\section*{Thermal bulge of a mirror under patterned absorbed flux}

I take the mirror to be an isotropic elastic half-space $z>0$, with $z$ pointing into the body and the reflecting face at $z=0$. The surface height $h$ is counted along the outward normal, so $h=-u_z$ at $z=0$. The absorbed flux varies along $x$ with wavenumber $k=2\pi/\Lambda$, where $\Lambda$ is the period, and is uniform along $y$. The face is free of traction.

I use plane strain: $u_y=0$ and nothing depends on $y$. The lateral strain averaged over a period is held at zero. Conductivity $\kappa$, shear modulus $\mu$ and Poisson ratio $\nu$ are constants, with $0<\nu<1/2$. The flux is absorbed at $z=0$ and all of it is conducted inward. The reflecting coating enters neither the heat flow nor the stiffness.

With free thermal strain $e$, strain tensor $\varepsilon_{ij}$ and dilatation $\Delta=\partial_xu_x+\partial_zu_z$, the stress law is
\begin{equation}
\sigma_{ij}=2\mu\left[\varepsilon_{ij}+\frac{\nu\Delta-(1+\nu)e}{1-2\nu}\,\delta_{ij}\right].
\label{eq:law}
\end{equation}
For a constant expansion coefficient $\alpha$ and a temperature departure $\theta$, $e=\alpha\theta$.

\section*{Problem 1. The temperature under a striped flux}

\textbf{Problem.} The flux modulation $q\cos kx$ enters the face in steady state. Find the temperature modulation $\theta(x,z)$ that decays with depth.

\textbf{Solution.} Steady conduction with constant $\kappa$ and no heat source inside the body requires $\nabla^2\theta=0$. The boundary condition has the lateral form $\cos kx$, so I try $\theta=f(z)\cos kx$. Laplace's equation becomes $f''=k^2f$, and decay with depth selects $f=\theta_0e^{-kz}$.

The inward flux at the face is $-\kappa\,\partial_z\theta=\kappa k\theta_0\cos kx$. Setting it equal to $q\cos kx$ gives
\begin{equation}
\theta=\theta_0e^{-kz}\cos kx,\qquad \theta_0=\frac{q}{\kappa k}.
\label{eq:temp}
\end{equation}
The heated stripes are warm to a depth of order $1/k$. At fixed flux amplitude, a longer period raises both the temperature amplitude and this depth in proportion to $\Lambda$. A height built from their product therefore scales as $\Lambda^2$.

The negative half of the cosine is a reduction of flux below a mean value. The mean enters in Problem 5, where the expansion coefficient depends on temperature. For constant $\alpha$ the equations are linear, and the modulation can be treated by itself.

\section*{Problem 2. The height for constant expansion}

\textbf{Problem.} For constant $\alpha$, find displacements that carry the temperature field \eqref{eq:temp} with no stress in the $xz$ plane. Read off the surface height and show that the solution is unique.

\textbf{Solution.} I set $\sigma_{xx}=\sigma_{zz}=\sigma_{xz}=0$ in \eqref{eq:law}. The two normal components give $\varepsilon_{xx}=\varepsilon_{zz}=\Delta/2$, and then
\begin{equation}
\frac{\Delta}{2}(1-2\nu)+\nu\Delta=(1+\nu)\alpha\theta
\quad\Longrightarrow\quad
\varepsilon_{xx}=\varepsilon_{zz}=(1+\nu)\alpha\theta .
\end{equation}
The factor $1+\nu$ comes from the blocked expansion along $y$: the compression $\sigma_{yy}=-E\alpha\theta$, with $E=2\mu(1+\nu)$, squeezes extra strain $\nu\alpha\theta$ into each of the other two directions.

Integrating $\partial_zu_z=(1+\nu)\alpha\theta$ with decay at depth, and $\partial_xu_x=(1+\nu)\alpha\theta$ with zero lateral mean, gives
\begin{align}
u_x&=\frac{(1+\nu)\alpha\theta_0}{k}\,e^{-kz}\sin kx,\\
u_z&=-\frac{(1+\nu)\alpha\theta_0}{k}\,e^{-kz}\cos kx .
\end{align}
These two must also produce no shear. The derivatives are
\begin{equation}
\partial_zu_x=-(1+\nu)\alpha\theta_0e^{-kz}\sin kx=-\partial_xu_z ,
\end{equation}
so $\varepsilon_{xz}=0$. The in-plane stresses vanish everywhere, which satisfies both equilibrium and the free-surface condition.

Suppose a second decaying solution existed with the same temperature. The difference of the two would have no thermal strain and no surface traction. Its elastic energy would equal half the work of its boundary tractions, which is zero, because the contributions of the two sides of a period cancel. Its strain would vanish, and decay would remove the remaining rigid motion. The solution is therefore unique.

With $h=-u_z(z=0)$ and $\theta_0=q/(\kappa k)$,
\begin{equation}
h(x)=\frac{(1+\nu)\alpha q}{\kappa k^2}\cos kx .
\label{eq:const}
\end{equation}
For $\alpha>0$ the brighter stripes rise. The shear modulus has dropped out.

\section*{Problem 3. Why independent columns give another factor}

\textbf{Problem.} Treat each vertical column as laterally clamped, $u_x=0$, but free to expand along $z$. Compare its height with \eqref{eq:const} and find the force balance that it violates.

\textbf{Solution.} With $u_x=0$ the dilatation is $\Delta=\varepsilon_{zz}$. The condition $\sigma_{zz}=0$ in \eqref{eq:law} then gives
\begin{equation}
\varepsilon_{zz}=\frac{1+\nu}{1-\nu}\,\alpha\theta,
\qquad
h_{\rm col}=\frac{1+\nu}{1-\nu}\,\frac{\alpha q}{\kappa k^2}\cos kx .
\end{equation}
This amplitude exceeds that of \eqref{eq:const} by the factor $1/(1-\nu)$.

Neighbouring columns rise by different amounts, so they shear each other with $\sigma_{xz}=\mu\,\partial_xu_z$. Since $\sigma_{zz}=0$, the vertical force per volume is
\begin{equation}
\partial_x\sigma_{xz}+\partial_z\sigma_{zz}
=\mu k\,\frac{1+\nu}{1-\nu}\,\alpha\theta_0e^{-kz}\cos kx .
\end{equation}
It is nonzero, so the columns are not in equilibrium. The displacement $u_x$ of Problem 2 removes this shear and relaxes the lateral compression that had pushed additional material upward.

\section*{Problem 4. Thermal strain with an arbitrary depth profile}

\textbf{Problem.} Let the free thermal strain be $e=\epsilon(z)\cos kx$, with $\epsilon$ decaying at depth but otherwise arbitrary. Find the surface height amplitude $h_k$.

\textbf{Solution.} Near a zero crossing the expansion coefficient changes with depth, and the stress-free construction of Problem 2 no longer covers every term. I use Betti's reciprocal theorem with an auxiliary load: a pressure $p\cos kx$ on the same half-space at uniform temperature.

The auxiliary stresses follow from the Airy function
\begin{equation}
\phi=\frac{p}{k^2}(1+kz)e^{-kz}\cos kx,
\end{equation}
with $\sigma^A_{xx}=\partial_z^2\phi$, $\sigma^A_{zz}=\partial_x^2\phi$ and $\sigma^A_{xz}=-\partial_x\partial_z\phi$. Explicitly,
\begin{align}
\sigma^A_{xx}&=-p(1-kz)e^{-kz}\cos kx,\\
\sigma^A_{zz}&=-p(1+kz)e^{-kz}\cos kx,\\
\sigma^A_{xz}&=-pkz\,e^{-kz}\sin kx .
\end{align}
At $z=0$ the shear vanishes and $\sigma^A_{zz}=-p\cos kx$, as required. The sum $\sigma^A_{xx}+\sigma^A_{zz}=-2pe^{-kz}\cos kx$ is harmonic, which is the compatibility condition. Plane strain adds $\sigma^A_{yy}=\nu(\sigma^A_{xx}+\sigma^A_{zz})$, so the full trace is
\begin{equation}
{\rm tr}\,\sigma^A=-2(1+\nu)p\,e^{-kz}\cos kx .
\label{eq:trace}
\end{equation}

Let $B$ denote the heated, traction-free state. Its total strain is the elastic strain plus $e\,\delta_{ij}$. The elastic compliance is symmetric, so $\sigma^A_{ij}\varepsilon^B_{ij}=\sigma^B_{ij}\varepsilon^A_{ij}+e\,{\rm tr}\,\sigma^A$. I integrate over one period and all depths. The term $\sigma^B_{ij}\varepsilon^A_{ij}$ integrates to the work of the tractions of $B$, which is zero. The left side is the work of the auxiliary pressure on the displacement of $B$. The pressure pushes toward $+z$ and $u^B_z=-h$, hence
\begin{equation}
-\int_0^\Lambda p\cos kx\;h\,dx=\int_0^\Lambda\!\!\int_0^\infty e\,{\rm tr}\,\sigma^A\,dz\,dx .
\end{equation}
By translation and reflection symmetry $h=h_k\cos kx$. The lateral integrals are equal on both sides and cancel, leaving
\begin{equation}
h_k=2(1+\nu)\int_0^\infty\epsilon(z)\,e^{-kz}\,dz .
\label{eq:weight}
\end{equation}
Thermal strain at depth $z$ thus counts with the weight $e^{-kz}$. For $\epsilon=\alpha\theta_0e^{-kz}$ the integral is $\alpha\theta_0/(2k)$, and \eqref{eq:const} returns.

I also check a profile that is not harmonic, $\epsilon=az\,e^{-kz}$, against a direct solution. The displacements
\begin{align}
u_x&=w\left[2(1-\nu)+k^2z^2\right]e^{-kz}\sin kx,\\
u_z&=-w\left[2(1-\nu)+2kz-k^2z^2\right]e^{-kz}\cos kx,
\end{align}
with $w=(1+\nu)a/[4k^2(1-\nu)]$, satisfy equilibrium under \eqref{eq:law} and leave the face free of traction. Their surface height amplitude is $2(1-\nu)w=(1+\nu)a/(2k^2)$. Equation \eqref{eq:weight} gives the same value, because $\int_0^\infty z\,e^{-2kz}dz=1/(4k^2)$.

\section*{Problem 5. The bulge near a zero crossing}

\textbf{Problem.} Let the expansion coefficient be $\alpha(T)=\beta(T-T_z)$, with $T_z$ the zero-crossing temperature and $\beta$ constant over the temperatures in the body. The flux is $q_0+q\cos kx$ with $q_0\ge q>0$, and the back of the mirror is cooled uniformly to carry away $q_0$. The laterally averaged face temperature is $T_z+\delta$. Find the height at wavenumbers $k$ and $2k$.

\textbf{Solution.} The mean flux sets up a linear fall of temperature with depth. I take the mirror so thick that the modulated fields have the half-space form, and write
\begin{equation}
T-T_z=\delta-gz+\theta_0e^{-kz}\cos kx,\qquad g=\frac{q_0}{\kappa}.
\end{equation}
The free thermal strain is the integral of $\alpha$ over temperature. Measured from $T_z$ it is
\begin{equation}
e=\frac{\beta}{2}(T-T_z)^2 .
\end{equation}
A different uniform reference temperature changes $e$ by a constant and leaves the modulation untouched. Expanding the square and using $\cos^2kx=(1+\cos2kx)/2$, I find the modulated parts
\begin{align}
\epsilon_1(z)&=\beta(\delta-gz)\,\theta_0e^{-kz} &&\text{at wavenumber }k,\\
\epsilon_2(z)&=\frac{\beta\theta_0^2}{4}\,e^{-2kz} &&\text{at wavenumber }2k .
\end{align}
The remaining terms depend on $z$ alone. With the mean lateral strain held at zero they shift the face as a whole and add no pattern.

Equation \eqref{eq:weight} applies to each wavenumber separately. At $k$ it needs $\int_0^\infty e^{-2kz}dz=1/(2k)$ and $\int_0^\infty z\,e^{-2kz}dz=1/(4k^2)$, so
\begin{equation}
h_1=\frac{(1+\nu)\beta q}{\kappa k^2}\left(\delta-\frac{q_0}{2\kappa k}\right).
\label{eq:h1}
\end{equation}
At $2k$ the weight is $e^{-2kz}$ and the integral of $e^{-4kz}$ is $1/(4k)$, so
\begin{equation}
h_2=\frac{(1+\nu)\beta\theta_0^2}{8k}.
\label{eq:h2}
\end{equation}

The bracket in \eqref{eq:h1} is the mean temperature offset at depth $1/(2k)$. The fundamental therefore has the constant-coefficient form \eqref{eq:const}, with $\alpha$ evaluated at that depth instead of at the face. Replacing it by the face value $\alpha_s=\beta\delta$ requires $q_0/(2\kappa k)\ll|\delta|$. Dropping the second harmonic beside the amplitude with $\alpha_s$ requires $\theta_0\ll8|\delta|$.

The fundamental vanishes at the face offset
\begin{equation}
\delta^*=\frac{q_0}{2\kappa k},
\label{eq:null}
\end{equation}
which lies above the zero crossing. The second harmonic remains there, since \eqref{eq:h2} does not contain $\delta$.

\section*{Problem 6. A titania-doped silica mirror 5 K from its zero crossing}

\textbf{Problem.} A model titania-doped silica mirror has a mean face temperature 5 K above its zero crossing. Its absorbed flux has mean 300 W\,m$^{-2}$ and modulation amplitude 200 W\,m$^{-2}$, with period 20 mm. I assume $\kappa=$ 1.3 W\,m$^{-1}$\,K$^{-1}$, $\nu=$ 0.2 and $\beta=$ 1.5 nm\,m$^{-1}$\,K$^{-2}$. Find the bulge, its change when the face is equally far below the crossing, and the wavefront error at normal incidence for a wavelength of 13.5 nm.

\textbf{Solution.} The decay depth is $1/k=$ 3.18 mm, and \eqref{eq:temp} gives a temperature amplitude $\theta_0=$ 0.490 K. The expansion coefficient at the mean face temperature is $\alpha_s=\beta\delta=$ 7.50 nm\,m$^{-1}$\,K$^{-1}$.

With this constant coefficient, \eqref{eq:const} yields the amplitude
\begin{equation}
h_0=\frac{(1+\nu)\alpha_sq}{\kappa k^2},
\end{equation}
which is 0.0140 nm. The mean flux lowers the temperature at depth $1/(2k)$ by 0.367 K relative to the face. Equation \eqref{eq:h1} includes this fall and gives
\[
h_1=\text{0.0130 nm},
\]
a reduction of 7.35 percent from $h_0$. The second harmonic is 1.22 percent of $h_0$.

For a face 5 K below the crossing, I put $\delta\to-\delta$ in \eqref{eq:h1}. The fundamental becomes −0.0151 nm. The negative sign means that the brighter stripes sink. The magnitude is larger than on the warm side, because the cooler interior now lies farther from the crossing than the face does.

For the peak-to-valley height on the warm side I differentiate the full pattern:
\begin{equation}
\frac{d}{dx}\left(h_1\cos kx+h_2\cos2kx\right)=-k\sin kx\,(h_1+4h_2\cos kx).
\end{equation}
Here $4h_2<h_1$, so the bracket has no zero and the extrema lie at $kx=0$ and $kx=\pi$. The second harmonic has the same value at both points and cancels from their difference. The peak-to-valley height is therefore $2h_1=$ 0.0260 nm.

I let the coating follow the face with unchanged thickness and reflection phase. At normal incidence in vacuum a rise $h$ shortens the optical path by $2h$. The peak-to-valley path error is $4h_1=$ 0.0520 nm, or 0.385 percent of the wavelength.

Finally, \eqref{eq:null} places the null of the fundamental at a mean face temperature 0.367 K above the crossing, for this period and mean flux. Held there, the model mirror keeps a corrugation of period $\Lambda/2$ with amplitude 1.72 × 10⁻⁴ nm.

How far does the fall of temperature with depth move the null of the fundamental, and what remains of the bulge there? The signed amplitudes $h_0$, $h_1$ and $h_2$ of the model mirror are plotted against the face offset $\delta$, with the period held at 20 mm, the mean flux at 300 W\,m$^{-2}$ and its modulation at 200 W\,m$^{-2}$. The line for $h_1$ runs parallel to that for $h_0$ but crosses zero at $\delta^*$ instead of at $\delta=0$, while $h_2$ stays constant and positive throughout.

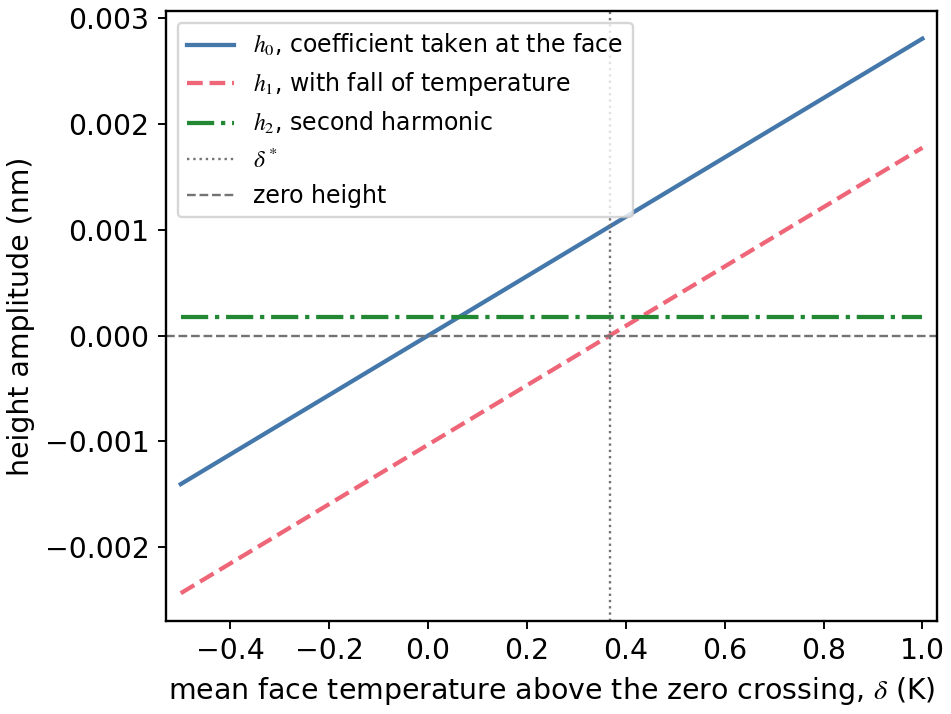

